# Amplitude-to-frequency noise conversion in a clamped-clamped silicon beam

A beam clamped at both ends must stretch when it bends. The stretching adds a cubic restoring force, so the oscillation frequency depends on amplitude and amplitude noise becomes frequency noise.

## Model, conventions and result

Let $x(t)$ be the midpoint displacement of one vibration mode, with modal mass $m$ and damping coefficient $c$:

$$m\ddot x + c\dot x + k_1x + k_3x^3 = F(t), \qquad \omega_0=2\pi f_0=\sqrt{k_1/m}.$$

The loop supplies a force $F$ that leads the displacement by 90 degrees, which puts it in phase with the velocity. The peak displacement is $A=A_0(1+\alpha)$. The fractional fluctuation $\alpha(t)$ is stationary, has zero mean, satisfies $|\alpha|\ll1$ and varies slowly compared with one cycle. The strength of the nonlinearity is

$$\varepsilon=\frac{k_3A^2}{k_1},\qquad |\varepsilon|\ll1,$$

and $\varepsilon_0$ is its value at $A_0$. Fractional frequency noise is $y=[f(A)-f(A_0)]/f_0$. Spectral densities $S$ are one-sided. The result is

$$f=f_0\left(1+\frac{3k_3A^2}{8k_1}\right),\qquad S_y=\kappa^2S_\alpha,\qquad \kappa=\frac{3k_3A_0^2}{4k_1}.$$

If the oscillator has other frequency noise that is uncorrelated with $\alpha$, the density $\kappa^2S_\alpha$ adds to that noise.

## Stiffnesses of the beam

The beam has length $L$, width $b$ and thickness $h$, with motion along $h$. The supports are rigid and there is no built-in axial force. The axial tension is uniform along the beam, and slopes are small. The deflection is $w(s,t)=x(t)\,\eta(s)$ with the assumed shape

$$\eta(s)=\tfrac12\left[1-\cos(2\pi s/L)\right],$$

which has zero deflection and zero slope at both clamps. Its integrals are

$$\int_0^L\eta'^2ds=\frac{\pi^2}{2L},\qquad \int_0^L\eta''^2ds=\frac{2\pi^4}{L^3}.$$

**Bending.** With Young's modulus $E$ and second moment of area $bh^3/12$, the bending energy is

$$\frac12\,\frac{Ebh^3}{12}\,\frac{2\pi^4}{L^3}\,x^2=\frac12k_1x^2
\quad\Rightarrow\quad k_1=\frac{\pi^4Ebh^3}{6L^3}.$$

**Stretching.** The mid-plane strain is the extra arc length divided by $L$:

$$e=\frac{x^2}{2L}\int_0^L\eta'^2ds=\frac{\pi^2x^2}{4L^2}.$$

The stretching energy is

$$\frac12EbhL\,e^2=\frac{\pi^4Ebh}{32L^3}x^4=\frac14k_3x^4
\quad\Rightarrow\quad k_3=\frac{\pi^4Ebh}{8L^3}.$$

Hence $k_3/k_1=3/(4h^2)$. Young's modulus, length and width cancel.

## Derivation 1: averaging over a cycle

Write the motion with a slowly varying amplitude and phase:

$$x=A\cos\psi,\qquad \dot x=-\omega_0A\sin\psi,\qquad \psi=\omega_0t+\phi(t).$$

For both expressions to hold together, the derivative of the first must equal the second:

$$\dot A\cos\psi-A\dot\phi\sin\psi=0.$$

Collect the damping, drive and cubic forces in $G=F-c\dot x-k_3x^3$. The equation of motion $m(\ddot x+\omega_0^2x)=G$ becomes

$$-m\omega_0\left(\dot A\sin\psi+A\dot\phi\cos\psi\right)=G.$$

Solving the two equations for the rates gives

$$\dot A=-\frac{G\sin\psi}{m\omega_0},\qquad A\dot\phi=-\frac{G\cos\psi}{m\omega_0}.$$

All parts of $G$ are taken as small compared with $k_1A$. Then $A$ and $\phi$ change little in one cycle, and the right-hand sides can be averaged over $\psi$ at fixed $A$.

The 90-degree loop force is $F=-F_d\sin\psi$, with $F_d>0$. Thus

$$G=-F_d\sin\psi+c\omega_0A\sin\psi-k_3A^3\cos^3\psi.$$

The averages needed are $\langle\sin\psi\cos\psi\rangle=0$, $\langle\sin^2\psi\rangle=1/2$, $\langle\cos^3\psi\sin\psi\rangle=0$ and $\langle\cos^4\psi\rangle=3/8$. They give

$$\dot A=\frac{F_d-c\omega_0A}{2m\omega_0},\qquad
\dot\phi=\frac{3k_3A^2}{8m\omega_0}.$$

The first equation shows how noise in $F_d$ produces amplitude noise. The second contains neither $F_d$ nor $c$. Since $2\pi f=\omega_0+\dot\phi$ and $m\omega_0^2=k_1$,

$$f=f_0\left(1+\frac{3k_3A^2}{8k_1}\right).$$

Now insert $A=A_0(1+\alpha)$:

$$y=\frac{3k_3A_0^2}{8k_1}\left[(1+\alpha)^2-1\right]
=\frac{3k_3A_0^2}{8k_1}\left(2\alpha+\alpha^2\right).$$

To first order in $\alpha$, $y=\kappa\alpha$. Each Fourier component of $\alpha$ is multiplied by the constant $\kappa$. Spectral density is quadratic in the components, so $S_y=\kappa^2S_\alpha$.

## Derivation 2: the period from energy conservation

Let the loop force be proportional to velocity and cancel the damping force at every instant, $F=c\dot x$. The remaining motion conserves energy:

$$\frac12m\dot x^2=\frac{k_1}{2}(A^2-x^2)+\frac{k_3}{4}(A^4-x^4)
=\frac{k_1}{2}(A^2-x^2)\left[1+\frac{k_3}{2k_1}(A^2+x^2)\right].$$

The potential is symmetric, so the period is four times the travel time from $x=0$ to $x=A$. With $x=A\sin\theta$,

$$T=4\int_0^A\frac{dx}{\dot x}
=\frac{4}{\omega_0}\int_0^{\pi/2}\frac{d\theta}{\sqrt{1+\tfrac12\varepsilon(1+\sin^2\theta)}}.$$

To first order in $\varepsilon$, the integrand is $1-\tfrac14\varepsilon(1+\sin^2\theta)$. The mean of $1+\sin^2\theta$ over the interval is $3/2$. With $T_0=2\pi/\omega_0$,

$$T=T_0\left(1-\frac38\varepsilon\right),\qquad
f=\frac1T=f_0\left(1+\frac38\varepsilon\right).$$

For the noise, let the amplitude drift so slowly that each cycle has the period $T(A)$ belonging to its own amplitude. Since $\varepsilon\propto A^2$, a small fractional change $\alpha$ changes $\varepsilon$ by $2\varepsilon_0\alpha$. The period changes by

$$\delta T=-\frac34\varepsilon_0T_0\,\alpha.$$

To first order in $\varepsilon_0$, $y=-\delta T/T_0=\tfrac34\varepsilon_0\alpha=\kappa\alpha$. The autocorrelation functions therefore obey

$$\langle y(t)y(t+\tau)\rangle=\kappa^2\langle\alpha(t)\alpha(t+\tau)\rangle.$$

By the Wiener–Khinchin theorem for stationary processes, their Fourier transforms give $S_y=\kappa^2S_\alpha$.

## Worked example

Take a silicon beam with $L=$ 20 µm, $b=$ 1000 nm and $h=$ 500 nm, vibrating at $A_0=$ 25 nm. Its axis and cross-section edges lie along the cube axes of the crystal.

For uniaxial stress along a cube axis, the transverse stresses vanish. The transverse strain is then $-C_{12}/(C_{11}+C_{12})$ times the axial strain, and

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $E=$ 130 GPa. Let the amplitude-noise density be $S_\alpha=$ 10⁻¹² s at a noise frequency that meets the slow-variation premise. The second is the same unit as $\mathrm{Hz^{-1}}$.

| Quantity of the model beam | Value |
|---|---:|
| Linear stiffness $k_1$ | 33.0 N/m |
| Cubic stiffness $k_3$ | 9.89 × 10¹³ N/m³ |
| Nonlinearity $\varepsilon_0$ | 0.00187 |
| Fractional frequency shift $3\varepsilon_0/8$ | 7.03 × 10⁻⁴ |
| Conversion factor $\kappa$ | 0.00141 |
| Added noise density $S_y$ | 1.98 × 10⁻¹⁸ s |

The unexpanded period integral provides a numerical check. Evaluating it at $A_0(1-a)$ and $A_0(1+a)$ with $a=$ 0.01, then dividing the difference in $f/f_0$ by $2a$, gives a conversion factor of 0.0014051. The first-order formula gives 0.0014062.

The first-order formula and the unexpanded period integral are compared in the plot, which shows the conversion factor against the vibration amplitude $A_0$ at fixed thickness $h=$ 500 nm, with $a=$ 0.01 in the numerical difference. The two curves nearly coincide at small amplitudes. At larger amplitudes they separate, and the first-order formula overestimates the conversion.

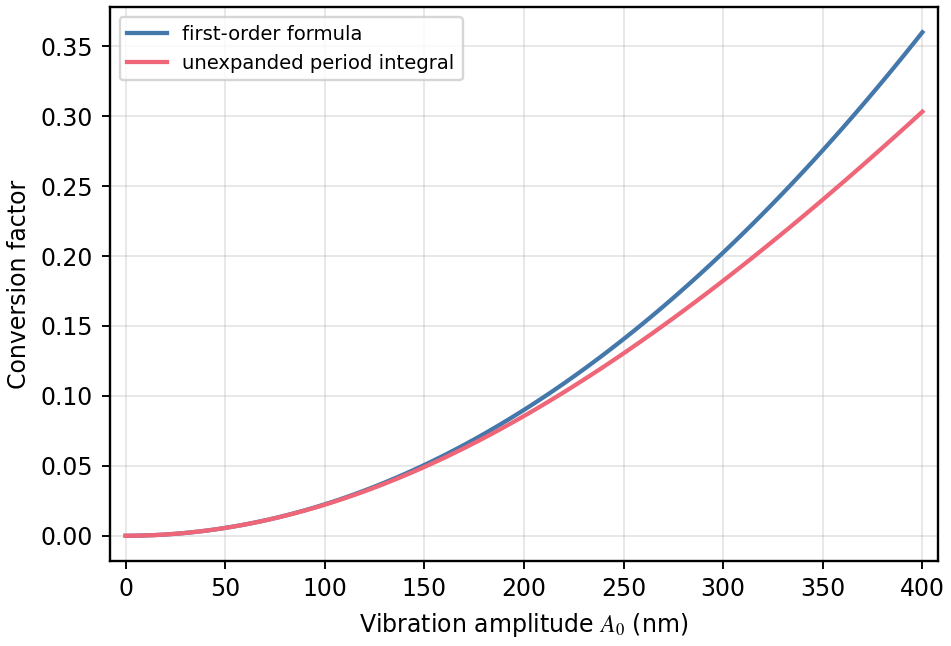

For this beam shape, the stiffness ratio turns the result into a design rule:

$$\kappa=\frac{9A_0^2}{16h^2},\qquad
S_y=\left(\frac{9A_0^2}{16h^2}\right)^2S_\alpha.$$

At fixed $S_\alpha$, halving the vibration amplitude lowers the added $S_y$ by a factor of 16. Doubling the thickness at fixed $A_0$ and $S_\alpha$ does the same.

## What each route assumes

Both routes use a single mode, a small $\varepsilon$, and small, slow, stationary amplitude noise. They differ in how they treat the waveform and the loop.

| Point | Averaging | Energy conservation |
|---|---|---|
| Waveform | Sinusoidal within a cycle, to leading order | Set by the full potential; $\varepsilon$ is expanded in the period integral |
| Damping and drive | Each small compared with $k_1A$; they need not balance | Cancel at every instant in the steady state |
| Loop force | Sinusoidal, 90 degrees ahead of displacement | Proportional to velocity |
| Slow noise | $A$ is nearly constant during the average | Each cycle has the period of its own amplitude |

Averaging also shows what the 90-degree condition does. With a loop phase error $\vartheta$, the force is $F=-F_d\sin(\psi+\vartheta)$, and the phase rate becomes

$$\dot\phi=\frac{3k_3A^2}{8m\omega_0}+\frac{F_d\sin\vartheta}{2m\omega_0A}.$$

The added term is proportional to $F_d/A$, so when $\sin\vartheta\ne0$, fluctuations of this ratio also produce frequency noise. At $\vartheta=0$ the added term vanishes, and the conversion factor is $\kappa$.